Response of a toroidal plasma source to changed operating conditions: loop-length limit and reflected load

RESULT

A toroidal remote plasma source is a transformer whose secondary is one closed turn of plasma. Let L be the length of that turn, E its sustaining field (rms loop voltage divided by L), P the power absorbed by the plasma, f the drive frequency, A the total core cross-section, B_sat the saturation flux density and N the number of primary turns. Then

(1) L ≤ L_max = 2π f B_sat A / (√2 E)

(2) R = N² (E L)² / P

where R is the resistance seen by the primary. Putting L = L_max into (2) gives the largest load that the core can reflect without saturating:

(3) R_cap = N² (2π f B_sat A)² / (2P)

Premises. The loop voltage is sinusoidal. The core flux has zero mean, is uniform over A, and links every primary turn and the plasma turn alike. The core needs no magnetising current while |B| ≤ B_sat, and winding and core losses are zero. The plasma is resistive: its voltage and current keep a constant ratio during a cycle. Voltages, currents and E are rms values; B_sat is a peak value.

QUESTION

A model source runs on argon alone at P = 1 kW. It has f = 100 kHz, A = 5 cm², L = 0.4 m and N = 4. The sustaining field E = 1 V/cm and the saturation flux density B_sat = 0.3 T are assumed. In which direction, and by how much, do L_max and R respond when one condition is changed? Unless a change states otherwise, E keeps its value and the generator adjusts its voltage to deliver the stated power.

The reference state follows from (1) to (3):

Loop voltage E L: 40 V
Plasma current P/(E L): 25 A
Length limit L_max: 0.666 m
Reflected load R: 25.6 Ω
Load ceiling R_cap: 71.1 Ω
Peak flux density: 0.180 T

The loop is shorter than L_max, so the core is unsaturated.

ANSWER IN SHORT

1. Lower frequency: L_max falls in proportion; R stays.
2. Higher power at fixed field: L_max stays; R falls in inverse proportion.
3. Higher power with a field that falls as power rises: L_max rises; R falls more steeply than in change 2.
4. More primary turns: L_max stays; R rises as N².
5. Doubled field: L_max halves, and this core saturates. A sufficiently enlarged core restores operation, with four times the original R.
6. Longer loop: L_max stays, but the margin below it shrinks. R rises as L² at fixed total power and as L at fixed power per length.

PROOF OF THE RELATIONS

Write the core flux density as B(t) = B_pk sin(2πft). By Faraday's law, with the loop oriented so that the sign is positive, the plasma turn receives the voltage

v(t) = A dB/dt = 2πf A B_pk cos(2πft).

The mean square of a cosine over one period is 1/2. The rms loop voltage is therefore 2πf A B_pk/√2. Setting it equal to E L gives

(4) B_pk = √2 E L / (2πf A).

The core stays unsaturated if B_pk ≤ B_sat. Solving this inequality for L gives (1).

For the load, the same flux passes through every turn, so the primary voltage is N v. With no magnetising current, the ampere-turns balance: the primary current is i/N, where i is the plasma current. The primary thus sees

R = (N v)/(i/N) = N² v/i.

The ratio v/i is the plasma resistance. A resistor with rms voltage E L absorbs P = (E L)²/(v/i), so v/i = (E L)²/P. This proves (2). Substituting E L_max = 2πf B_sat A/√2 into (2) proves (3).

For finite changes, mark the new values with a prime. Division of new by old values gives

L_max′/L_max = (f′/f)(A′/A)(B_sat′/B_sat)(E/E′)

R′/R = (N′/N)² (E′/E)² (L′/L)² (P/P′).

The second ratio applies when both states satisfy (1).

CHANGE 1: THE FREQUENCY FALLS FROM 100 TO 75 kHz

Reasoning. The argon plasma still requires the same loop voltage. Each half-cycle now lasts longer, so the same voltage builds up more flux. The permitted length must fall. The plasma voltage and current are unchanged, so the reflected load must stay the same.

Calculation. The factor for L_max is f′/f = 0.750. The limit becomes 0.500 m, and the peak flux density rises to 0.240 T. The loop still fits and R remains 25.6 Ω. Setting B_pk = B_sat in (4) gives the lowest permitted frequency for this loop, f = √2 E L/(2πB_sat A) = 60.0 kHz.

CHANGE 2: THE POWER RISES FROM 1 TO 2 kW AT FIXED FIELD

Reasoning. With E and L fixed, the loop voltage is fixed. The additional power must enter through additional current. By Faraday's law, the unchanged field needs the same core flux for a given loop length, so L_max cannot move. A larger current at the same voltage means a smaller resistance.

Calculation. The plasma current rises from 25 to 50 A. The load changes by the factor P/P′ = 0.500 and becomes 12.8 Ω. The length limit remains 0.666 m.

CHANGE 3: THE SAME POWER RISE WITH A FALLING FIELD

Now replace the fixed field by the model E′ = E (P′/P)^(−m), with an assumed exponent m = 0.2. The unprimed values are those of the reference state.

Reasoning. The field falls as power rises, so the loop voltage and the core flux fall too. The length limit therefore moves upward. The load is reduced twice: by the larger power in the denominator of (2) and by the smaller squared voltage in its numerator. Its decrease must exceed that of change 2.

Calculation. Insertion of the model into (1) and (2) gives

L_max′/L_max = (P′/P)^m

R′/R = (P′/P)^(−1−2m).

The field becomes 0.871 V/cm. The length limit rises to 0.766 m, and the load falls to 9.70 Ω, compared with 12.8 Ω at fixed field.

CHANGE 4: THE PRIMARY RECEIVES 6 TURNS INSTEAD OF 4

Reasoning. The plasma fixes the voltage per turn, because it is itself one turn around the same flux. Adding primary turns raises the total primary voltage without altering the core flux. At fixed power, the primary current falls by the factor by which its voltage rises. Their ratio, the load, therefore grows as the square of the turns ratio, while L_max stays.

Calculation. The primary voltage rises from 160 to 240 V, and the primary current falls from 6.25 to 4.17 A. The load is multiplied by (N′/N)² = 2.25 and becomes 57.6 Ω. The length limit remains 0.666 m. If the generator instead held its primary voltage fixed, the voltage per turn would change; that would contradict the fixed field specified here.

CHANGE 5: THE SUSTAINING FIELD DOUBLES

Suppose a change of argon pressure multiplies E by the assumed factor 2, while P stays at 1 kW.

Reasoning. Twice the field along the same loop requires twice the voltage and twice the peak flux. The length limit must halve. At fixed power the plasma current must also halve, so voltage divided by current would become four times as large. Whether this load can be reached depends on the core.

Calculation. The new limit is 0.333 m, shorter than the loop. By (4), the required peak flux density is 0.360 T, above B_sat. The original core therefore cannot supply the required sinusoidal voltage. Relation (3) gives the same verdict: the required load of 102 Ω exceeds the ceiling of 71.1 Ω.

The curve for the doubled field meets the ceiling R_cap at half the loop length at which the curve for the original field meets it. Plotted is the load required by (2) against L for both fields, with P = 1 kW, f = 100 kHz, A = 5 cm², B_sat = 0.3 T and N = 4 held fixed. Each crossing marks L_max for its field, and the actual loop lies between the two.

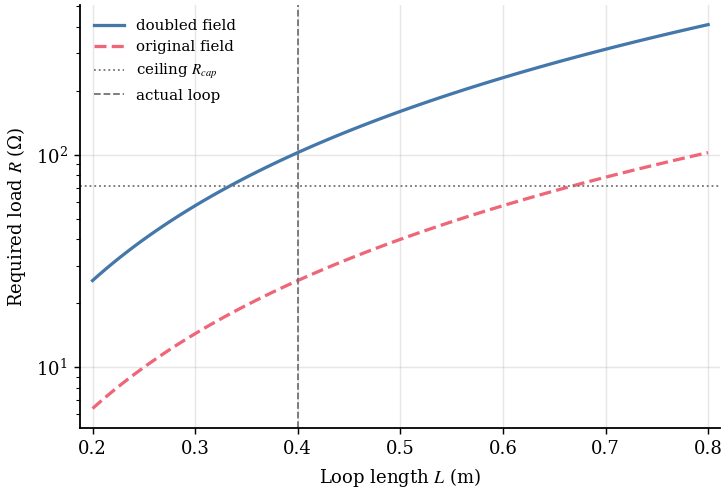

Solving (1) for the core area gives

A ≥ √2 E′ L / (2πf B_sat) = 6.00 cm².

With at least this area, the loop is permitted again and R is 102 Ω. The area removes the obstruction but does not itself enter (2).

CHANGE 6: THE LOOP IS LENGTHENED FROM 0.4 TO 0.5 m

Reasoning. The limit L_max contains no actual loop length, so it stays. The loop voltage and peak flux rise in proportion to L, bringing the core closer to saturation. At fixed total power, a higher voltage goes with a lower current, and R rises as L². If the power per length is held fixed instead, P rises as L. One factor of L then cancels in (2), leaving R proportional to L.

Calculation. The peak flux density rises to 0.225 T, still below B_sat. At P = 1 kW, the load is multiplied by 1.56 and becomes 40 Ω. At fixed power per length, P becomes 1.25 kW, and the load is multiplied by 1.25 to become 32 Ω.

CONSEQUENCE

The loop voltage E L connects the two responses. Frequency, core area and B_sat determine whether that voltage can be supplied; they do not alter R while the core remains unsaturated. Power and primary turns alter R without altering the flux when E and L are fixed. A change in E alters both results, in opposite directions for L_max and R at fixed power. The saturation test therefore comes first, and the load calculation follows for a permitted state.